\section*{Smoothing grinding marks when the surface reaction takes time}

In a wet etch limited by diffusion of the reactant, grinding marks on a silicon wafer fade because crests receive more reactant than valleys. If every reactant molecule is consumed the moment it arrives, marks of wavenumber $k$ and small amplitude $A$ decay with the mean removal $x$ as
\begin{equation}
A(x)=A_0\exp[-kx\coth(kd)],
\label{ideal}
\end{equation}
where $d$ is the thickness of the diffusion layer. This guide examines one assumption behind that law, the infinitely fast surface reaction. Cover the text below each \textbf{Predict} until you have an answer.

\subsection*{1. The model and its conventions}

The model represents silicon in hydrofluoric--nitric--acetic acid by one rate-limiting reactant with diffusivity $D$ and concentration $c$. The coordinate $y$ runs across the marks, and $z$ points from the silicon into the liquid. The origin of $z$ moves with the mean surface, and the marks are
\begin{equation}
h(y)=A\cos ky,\qquad k=\frac{2\pi}{\lambda}.
\end{equation}
So $A$ is half the peak-to-valley height, and $\lambda$ is the distance from crest to crest.

The premises are as follows.
\begin{itemize}
\item The liquid in the layer carries reactant by diffusion alone, and the concentration is quasi-steady: $\nabla^2c=0$.
\item The outer edge of the layer is the flat plane $z=d$, where $c=c_0$. It keeps its distance $d$ from the mean surface.
\item Each mole of reactant consumed removes a fixed volume $\Omega$ of silicon.
\item Terms of first order in $A$ are kept, with $kA\ll1$ and $A\ll d$.
\end{itemize}
To first order in $A$ the normal derivative at the surface equals $\partial c/\partial z$, so the local etch speed is $\Omega D\,\partial c/\partial z$, taken at $z=h$.

\subsection*{2. Where the assumption enters}

A flat surface that consumes reactant instantly has $c=0$ at $z=0$. The profile is then $c=gz$ with gradient $g=c_0/d$. Marks add a field that satisfies Laplace's equation and vanishes at $z=d$:
\begin{equation}
c=gz+B\cos ky\,\frac{\sinh[k(d-z)]}{\sinh(kd)}.
\label{field}
\end{equation}

\textbf{Predict.} What must $B$ be if $c$ vanishes on the corrugated surface? Is the gradient at a crest larger or smaller than the mean?

At $z=h$ the first-order terms of \eqref{field} are $gA\cos ky+B\cos ky$. Setting them to zero gives $B=-gA$. This is the step that uses the fast reaction. The gradient at the surface becomes
\begin{equation}
\frac{\partial c}{\partial z}=g\,(1+qA\cos ky),\qquad q=k\coth(kd).
\end{equation}
It is larger at a crest. The mean etch speed is $v=\Omega Dg$, and the crest excess reduces the amplitude:
\begin{equation}
\frac{dA}{dt}=-vqA,\qquad x=vt .
\end{equation}
Integration gives \eqref{ideal}. The decay length, measured as removal, is
\begin{equation}
\frac1q=\frac{\tanh(kd)}{k}.
\end{equation}
It tends to $1/k$ for $kd\gg1$ and to $d$ for $kd\ll1$.

\subsection*{3. Give the reaction a finite speed}

Now let the surface consume reactant at the rate $\kappa c$ per unit area, with the same $\kappa$ at every point. Diffusion must supply what the reaction consumes:
\begin{equation}
D\frac{\partial c}{\partial n}=\kappa c
\quad\Longrightarrow\quad
c=\ell\,\frac{\partial c}{\partial n},\qquad \ell=\frac{D}{\kappa}.
\label{robin}
\end{equation}
Here $n$ points into the liquid. The length $\ell$ measures the departure from transport control, and $\ell\to0$ restores $c=0$.

For a flat surface the linear profile that satisfies \eqref{robin} and reaches $c_0$ at $z=d$ is
\begin{equation}
c=g(z+\ell),\qquad g=\frac{c_0}{d+\ell}.
\label{base}
\end{equation}
Extended into the silicon, this line reaches zero at depth $\ell$.

\textbf{Predict.} That picture suggests a shortcut: keep the old law and replace $d$ by $d+\ell$. Will it give the right decay length?

Test it by derivation. Add to \eqref{base} the same perturbation as in \eqref{field}, with a new amplitude $B$. Its $z$-derivative at $z=0$ is $-qB\cos ky$. The first-order part of \eqref{robin} at $z=h$ reads
\begin{equation}
gA+B=-\ell qB,
\end{equation}
and therefore
\begin{equation}
B=-\frac{gA}{1+\ell q}.
\end{equation}
The surface gradient follows:
\begin{equation}
\frac{\partial c}{\partial z}=g\left(1+\frac{q}{1+\ell q}\,A\cos ky\right).
\end{equation}
The mean speed is again $v=\Omega Dg$, now with $g$ from \eqref{base}. Dividing $dA/dt$ by $v$ gives
\begin{equation}
\frac{dA}{dx}=-\frac{q}{1+\ell q}\,A,
\end{equation}
so that
\begin{equation}
A(x)=A_0\exp\left(-\frac{x}{L}\right),\qquad
L=\frac{\tanh(kd)}{k}+\ell .
\label{main}
\end{equation}

The finite reaction speed adds $\ell$ to the decay length at every wavelength. The shortcut gives $\tanh[k(d+\ell)]/k$ instead, and its first-order change is $\ell/\cosh^2(kd)$. That agrees with $\ell$ for $kd\to0$, but it vanishes for $kd\to\infty$, where it misses the whole correction.

By \eqref{robin}, a crest with a larger flux also has a larger surface concentration. This lowers the concentration difference that feeds the crest, and so weakens the smoothing.

\subsection*{4. Isolate the first correction}

\textbf{Predict.} For small $\ell q$, what is the first change in the decay rate per unit removal? Which marks suffer the larger relative change, short or long ones?

Expanding the rate in $\ell$ gives
\begin{equation}
\frac{q}{1+\ell q}=q-\ell q^2+O(\ell^2).
\label{first}
\end{equation}
The relative change is $-\ell q$. Inserted into the exponential, it gives
\begin{equation}
A(x)\simeq A_0e^{-qx}\left(1+\ell q^2x\right),
\label{ampfirst}
\end{equation}
for $\ell q\ll1$ and $\ell q^2x\ll1$. The marks left after a given removal are higher than the ideal law predicts.

To compare wavelengths, differentiate $q$:
\begin{equation}
\frac{dq}{dk}=\frac{\tfrac12\sinh(2kd)-kd}{\sinh^2(kd)}>0,
\end{equation}
because $\sinh u>u$ for $u>0$. Short marks therefore suffer the larger relative change. For long marks $\ell q$ falls towards $\ell/d$.

\subsection*{5. Put in marks of 10 micrometres}

Take 10~$\mu$m as the crest-to-crest distance. The model bath has an assumed layer thickness $d=$ 20~$\mu$m, an assumed diffusivity $D=$ 1000~$\mu$m$^2$/s and an assumed reaction coefficient $\kappa=$ 10~mm/s. These give
\begin{equation}
\ell=\frac{D}{\kappa}= 0.100\ \mu\mathrm{m}.
\end{equation}
The results below belong to this model bath.

\textbf{Predict.} The length $\ell$ can be compared with $d$ or with $1/q$. Which comparison sets the error of the ideal law at a given removal?

By \eqref{first} it is the comparison with $1/q$. The ideal decay length is 1.59~$\mu$m, and the corrected one is 1.69~$\mu$m. The decay length grows by 6.28\%. The first-order formula lowers the decay rate by the same percentage, while the full expression in \eqref{first} lowers it by 5.91\%.

Two longer wavelengths in the same bath show the trend:

\begin{center}
\begin{tabular}{ccc}
\hline
$\lambda$ ($\mu$m) & ideal decay length $1/q$ ($\mu$m) & increase $\ell q$ (\%)\\
\hline
10 & 1.59 & 6.28\\
50 & 7.85 & 1.27\\
250 & 18.5 & 0.541\\
\hline
\end{tabular}
\end{center}

The long-wave floor is $\ell/d=$ 0.500\%. Judging the assumption by $\ell/d$ would understate the correction for the 10~$\mu$m marks.

The plot below shows the relative increase $\ell q$ of the decay length against wavelength, with $d=$ 20~$\mu$m, $D=$ 1000~$\mu$m$^2$/s and $\kappa=$ 10~mm/s held fixed. Short marks follow $\ell k$, while for long marks the curve levels off at $\ell/d$.

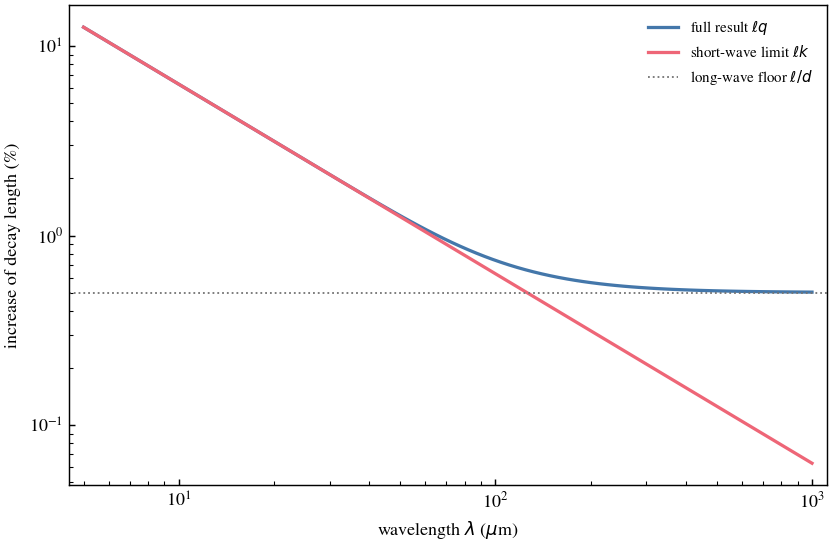

\subsection*{6. Turn the correction into extra removal}

Suppose the amplitude must fall from $A_0=$ 50~nm to $A_f=$ 5~nm. Solving \eqref{main} for the removal gives
\begin{equation}
x_f=\left(\frac1q+\ell\right)\ln\frac{A_0}{A_f}.
\label{removal}
\end{equation}

\textbf{Predict.} How does the extra removal depend on the wavelength?

It does not depend on it. The term added to the ideal removal is
\begin{equation}
\Delta x=\ell\ln\frac{A_0}{A_f},
\label{extra}
\end{equation}
which contains neither $k$ nor $d$. For the 10~$\mu$m marks the ideal removal is 3.66~$\mu$m. The correction adds 0.230~$\mu$m, for a total of 3.89~$\mu$m.

If the etch stops at the ideal removal, the remaining amplitude is 5.73~nm instead of 5~nm. The first-order formula \eqref{ampfirst} gives 5.72~nm.

Etching time contains a second effect. At fixed $c_0$ the mean speed falls by the factor $d/(d+\ell)$, as \eqref{base} shows. The time to reach $A_f$, divided by its ideal value, is
\begin{equation}
\frac{t_f}{t_{f,\mathrm{ideal}}}=(1+\ell q)\left(1+\frac{\ell}{d}\right).
\end{equation}
In the model bath this is 1.068. The first factor comes from weaker smoothing per unit removal, the second from slower removal.

\subsection*{7. Check yourself}

\textbf{Question 1.} How large must $\kappa$ be for the decay length of the 10~$\mu$m marks to grow by 1\%, with $D$ and $d$ unchanged?

\textbf{Answer.} Set $\ell q=\varepsilon$, which gives $\kappa=Dq/\varepsilon$. For $\varepsilon=$ 1\% the result is $\kappa=$ 62.8~mm/s. A larger $\kappa$ makes the correction smaller.

\textbf{Question 2.} The reaction coefficient of the model bath is halved, while $D$, $d$ and the two amplitudes stay the same. What happens to the extra removal?

\textbf{Answer.} Halving $\kappa$ doubles $\ell$. By \eqref{extra} the extra removal doubles to 0.461~$\mu$m, whatever the wavelength of the marks.